# Supersymmetry algebra, breaking criterion and Witten index

Two Hamiltonians that factorise as $A^\dagger A$ and $AA^\dagger$ share their positive levels. This page derives that pairing from the supersymmetry algebra, counts the unpaired states at zero energy, and applies the result to a sextic model of a soft mode in SrTiO₃.

## Premises and conventions

1. A coordinate $x$ with mass $m$ ranges over the whole real line. We write $\lambda=\hbar/\sqrt{2m}$, and a prime denotes $d/dx$.
2. The superpotential $W(x)$ is a real polynomial of degree $N\ge 1$ with leading coefficient $g\neq0$. Its square has the dimension of energy. The symbol $\operatorname{sgn}W(\pm\infty)$ means the sign that $W$ takes sufficiently far to the right or left.
3. A state is a column $\Psi=(\psi_-,\psi_+)^T$ of two square-integrable functions. The upper component has fermion number $F=0$ and the lower has $F=1$, so $(-1)^F=\operatorname{diag}(1,-1)$.
4. The parameter $\beta$ is a positive inverse energy.

## Step 1: Factorisation and the spectrum

Define

$$A=\lambda\frac{d}{dx}+W,\qquad A^\dagger=-\lambda\frac{d}{dx}+W .$$

Acting on a smooth function $f$, the product rule gives

$$A^\dagger Af=-\lambda^2f''-\lambda(Wf)'+\lambda Wf'+W^2f=-\lambda^2f''+(W^2-\lambda W')f .$$

Exchanging $A$ and $A^\dagger$ amounts to $\lambda\to-\lambda$. The partner Hamiltonians $H_-=A^\dagger A$ and $H_+=AA^\dagger$ are therefore

$$H_\mp=-\lambda^2\frac{d^2}{dx^2}+V_\mp,\qquad V_\mp=W^2\mp\lambda W' . \tag{1}$$

Both potentials have the leading term $g^2x^{2N}$, because $W'$ has degree $N-1$. We use the standard theorem for a Schrödinger operator whose polynomial potential tends to $+\infty$ at both ends. It is self-adjoint, its spectrum is discrete, and its eigenfunctions form an orthonormal basis. The eigenfunctions are smooth and decay, with all their derivatives, faster than any power of $x$.

The operators $A$ and $A^\dagger$ map this class of rapidly decaying functions into itself. Integration by parts within the class leaves no boundary terms, so $\langle f_1,Af_2\rangle=\langle A^\dagger f_1,f_2\rangle$. All operator identities below are applied to such functions.

Each level of $H_-$ or of $H_+$ is nondegenerate. The Wronskian of two eigenfunctions with the same energy is constant and vanishes at infinity, so the two are proportional. We label the levels $E_k^\mp$ in ascending order, with $k=0,1,2,\dots$

Since $2N\ge2$, there are constants $\kappa>0$ and $C$ with $V_\mp\ge\kappa x^2-C$. Comparison with this harmonic oscillator by the min–max principle gives $E_k^\mp\ge\lambda\sqrt\kappa\,(2k+1)-C$. The partition functions

$$Z_\mp(\beta)=\sum_{k=0}^\infty e^{-\beta E_k^\mp} \tag{2}$$

are thus bounded by a geometric series and converge for every $\beta>0$.

## Step 2: The algebra

With the lowering matrix $\sigma_-$, define the supercharge and its adjoint:

$$\sigma_-=\begin{pmatrix}0&0\\1&0\end{pmatrix},\qquad Q=A\sigma_-=\begin{pmatrix}0&0\\A&0\end{pmatrix},\qquad Q^\dagger=\begin{pmatrix}0&A^\dagger\\0&0\end{pmatrix}.$$

Because $\sigma_-^2=0$, both charges square to zero. Matrix multiplication gives $Q^\dagger Q=\operatorname{diag}(A^\dagger A,0)$ and $QQ^\dagger=\operatorname{diag}(0,AA^\dagger)$. Their sum defines the Hamiltonian $H$ of the two-component system:

$$Q^2=(Q^\dagger)^2=0,\qquad \{Q,Q^\dagger\}=H=\begin{pmatrix}H_-&0\\0&H_+\end{pmatrix}. \tag{3}$$

Using $Q^2=0$, we find $HQ=QQ^\dagger Q=QH$. Together with its adjoint, this gives

$$[H,Q]=[H,Q^\dagger]=0 . \tag{4}$$

The charges are off-diagonal, so they anticommute with $(-1)^F$, while the diagonal $H$ commutes with it. The charges thus change $F$ and conserve the energy.

## Step 3: The energy is non-negative

Let $\Psi$ be a normalised eigenstate of $H$ with energy $E$. Equation (3) gives

$$E=\langle\Psi,H\Psi\rangle=\|Q\Psi\|^2+\|Q^\dagger\Psi\|^2\ge0 . \tag{5}$$

A sum of two squared norms vanishes if and only if both vectors vanish. Hence $E=0$ is equivalent to $Q\Psi=Q^\dagger\Psi=0$.

Supersymmetry is called *unbroken* if a ground state of $H$ is annihilated by both charges, and *broken* otherwise. By (5), it is unbroken when the ground-state energy is zero and broken when that energy is positive.

## Step 4: Positive levels are paired

The off-diagonal entries of (4) are the intertwining relations

$$H_+A=AH_-,\qquad H_-A^\dagger=A^\dagger H_+ .$$

Let $H_-\psi_-=E\psi_-$ with $E>0$ and $\|\psi_-\|=1$. Then

$$H_+(A\psi_-)=E\,A\psi_-,\qquad \|A\psi_-\|^2=\langle\psi_-,A^\dagger A\psi_-\rangle=E .$$

So $A\psi_-$ is a nonzero eigenfunction of $H_+$ with the same energy. The same argument with $A^\dagger$ leads from $H_+$ to $H_-$. The normalised partners are

$$\psi_+=\frac{A\psi_-}{\sqrt E},\qquad \psi_-=\frac{A^\dagger\psi_+}{\sqrt E}. \tag{6}$$

These maps are inverse to each other, since $A^\dagger A\psi_-=E\psi_-$ and $AA^\dagger\psi_+=E\psi_+$. Every positive level of $H$ is therefore doubly degenerate, with one state of $F=0$ and one of $F=1$. At $E=0$ the vector $A\psi_-$ has zero norm, and no partner results.

## Step 5: Counting the zero modes

By (5), the components of a zero-energy state obey the first-order equations $A\psi_-=0$ and $A^\dagger\psi_+=0$. Each has a one-dimensional space of solutions:

$$\psi_-\propto e^{-\Phi},\qquad \psi_+\propto e^{+\Phi},\qquad \Phi(x)=\frac1\lambda\int_0^xW(s)\,ds . \tag{7}$$

A solution is a state if it is square-integrable. Let $\nu_\mp$, equal to 0 or 1, be the number of zero-energy states of $H_\mp$. Since $e^{-2\Phi}+e^{2\Phi}\ge2$ everywhere, the two functions in (7) cannot both be square-integrable on the line:

$$\nu_-+\nu_+\le1 . \tag{8}$$

The leading term of $\Phi$ is $gx^{N+1}/[(N+1)\lambda]$. If $\Phi\to+\infty$ at both ends, $e^{-\Phi}$ decays at least as fast as a Gaussian and is normalisable. If $\Phi\to-\infty$ at either end, $e^{-\Phi}$ diverges there. The same holds for $e^{+\Phi}$ with the signs reversed. This leaves four cases.

| Degree $N$ | Sign of $g$ | $\operatorname{sgn}W(-\infty)$ | $\operatorname{sgn}W(+\infty)$ | $\Phi(-\infty)$ | $\Phi(+\infty)$ | $\nu_-$ | $\nu_+$ |
|---|---|---|---|---|---|---|---|
| odd | $+$ | $-1$ | $+1$ | $+\infty$ | $+\infty$ | 1 | 0 |
| odd | $-$ | $+1$ | $-1$ | $-\infty$ | $-\infty$ | 0 | 1 |
| even | $+$ | $+1$ | $+1$ | $-\infty$ | $+\infty$ | 0 | 0 |
| even | $-$ | $-1$ | $-1$ | $+\infty$ | $-\infty$ | 0 | 0 |

In every row, $\nu_--\nu_+$ equals half the difference $\operatorname{sgn}W(+\infty)-\operatorname{sgn}W(-\infty)$.

## Step 6: The Witten index and the breaking criterion

The Witten index is defined by

$$\Delta=\operatorname{Tr}\left[(-1)^Fe^{-\beta H}\right]=Z_-(\beta)-Z_+(\beta).$$

Both series (2) converge absolutely, so we may subtract them level by level. By Step 4, each positive energy occurs once in each series and cancels. Each zero mode contributes $e^0=1$ to its own series. With Step 5, the result under premises 1–4 is

$$\boxed{\;\Delta=\nu_--\nu_+=\frac{\operatorname{sgn}W(+\infty)-\operatorname{sgn}W(-\infty)}{2}\;} \tag{9}$$

The index is independent of $\beta$. It is also unchanged by any variation of the lower coefficients of $W$, since these do not affect the signs at infinity.

If $\Delta\ne0$, a zero mode exists and supersymmetry is unbroken. If $\Delta=0$, pairing by itself gives $\nu_-=\nu_+$, and the bound (8) for the line then forces both numbers to vanish. Hence, **under these premises, supersymmetry is broken if and only if $\Delta=0$**, that is, when $W$ has the same sign at both ends.

The two spectra are related as follows:

- For $\Delta=1$, $E_0^-=0$ and $E_{k+1}^-=E_k^+$.
- For $\Delta=-1$, $E_0^+=0$ and $E_{k+1}^+=E_k^-$.
- For $\Delta=0$, $E_k^-=E_k^+>0$, and the ground level of $H$ is doubly degenerate.

## Numerical illustration: a sextic soft mode in SrTiO₃

We model the soft mode by one polar displacement $x$ in a single cell, uncoupled from its neighbours. We assume that its Hamiltonian is $H_-$ with $W=gx^3$ and $g>0$, and use $H_+$ as an auxiliary partner. Equation (1) gives

$$V_\mp=g^2x^6\mp3\lambda g\,x^2 .$$

The absence of a quartic term and the relation between the two coefficients are assumptions of this model. Introduce

$$\ell=(\lambda/g)^{1/4},\qquad y=x/\ell,\qquad \varepsilon=\frac{\lambda^2}{\ell^2}=\frac{\hbar^2}{2m\ell^2}.$$

Then $A=\sqrt\varepsilon\,(d/dy+y^3)$ and

$$\frac{H_\mp}{\varepsilon}=-\frac{d^2}{dy^2}+y^6\mp3y^2 . \tag{10}$$

The partner $V_+$ is a single well. The slope of $V_-$ is proportional to $6y(y^4-1)$, so $V_-$ is a double well with minima $-2\varepsilon$ at $x=\pm\ell$ and a central maximum of zero.

Since $N=3$ and $g>0$, equation (9) gives $\Delta=1$, and supersymmetry is unbroken. The ground state has zero energy and so lies at the top of the central barrier. By (7) its wavefunction is proportional to $e^{-y^4/4}$. The substitution $u=y^4/2$ gives, for $p=0,1,2,\dots$,

$$\int_{-\infty}^\infty y^{2p}e^{-y^4/2}\,dy=2^{(2p-3)/4}\,\Gamma\!\left(\frac{2p+1}{4}\right).$$

The ratio of the cases $p=1$ and $p=0$ is the mean-square displacement in units of $\ell^2$:

$$\langle x^2\rangle=\sqrt2\,\frac{\Gamma(3/4)}{\Gamma(1/4)}\,\ell^2 .$$

Take an assumed effective mass $m$ = 24 amu and an assumed well position $\ell$ = 0.1 Å. The numbers that follow belong to this model and are not properties of the material. The energy unit is $\varepsilon$ = 8.71 meV, and the barrier height is $2\varepsilon$ = 17.4 meV. The root-mean-square displacement in the ground state is 0.0691 Å. This is 1.8 % of the compiled room-temperature lattice constant of SrTiO₃, 3.905 Å (Zhang 2017).

For the excited levels we diagonalise the two operators (10) separately in a sinc basis. The grid has 49 points centred on $y=0$, with spacing $\delta$ = 0.125. The kinetic matrix has diagonal entries $\pi^2/(3\delta^2)$ and off-diagonal entries $2(-1)^{i-j}/[\delta^2(i-j)^2]$. The potential is added on the diagonal at the grid points.

The lowest computed eigenvalue of $H_-/\varepsilon$ is zero to six decimal places. The next four match the lowest four of $H_+/\varepsilon$, as Step 4 requires.

| $k$ | $E_k^-/\varepsilon$ | $E_{k-1}^+/\varepsilon$ | $E_k^-$ (meV) |
|---|---|---|---|
| 1 | 1.9355 | 1.9355 | 16.9 |
| 2 | 6.2985 | 6.2985 | 54.9 |
| 3 | 11.6810 | 11.6810 | 101.7 |
| 4 | 18.0426 | 18.0426 | 157.1 |

Setting $\beta=1/(k_BT)$ and summing (2) over the twelve lowest computed levels of each operator gives the partition functions at two temperatures.

| $T$ (K) | $Z_-$ | $Z_+$ | $Z_--Z_+$ |
|---|---|---|---|
| 100 | 1.1432 | 0.1432 | 1.0000 |
| 300 | 1.6629 | 0.6629 | 1.0000 |

Both partition functions grow with temperature, while their difference stays at the value $\Delta=1$ fixed by the signs of $gx^3$ at the two ends of the line.

Does the index stay fixed as the paired levels become thermally populated? The plot shows $Z_-$, $Z_+$ and their difference against temperature for $m$ = 24 amu and $\ell$ = 0.1 Å, with a mark at 196 K, where $k_BT$ equals the energy of the lowest pair. At low temperature only the zero mode contributes, so $Z_-\to1$ and $Z_+\to0$; on heating, each pair adds the same amount to both sums, and the two curves rise while staying $\Delta=1$ apart.

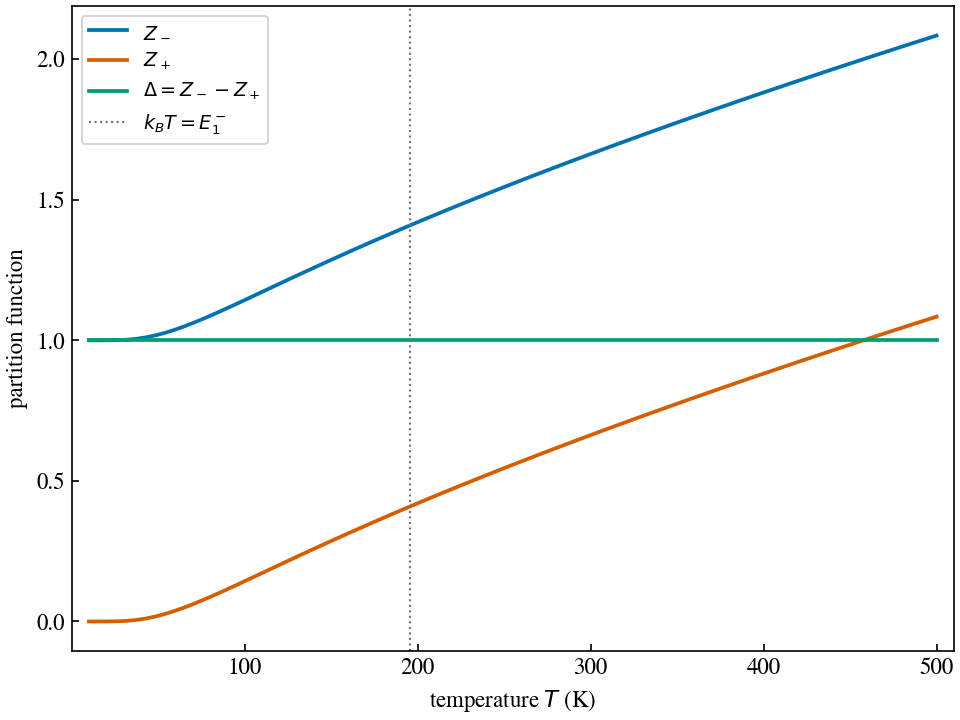

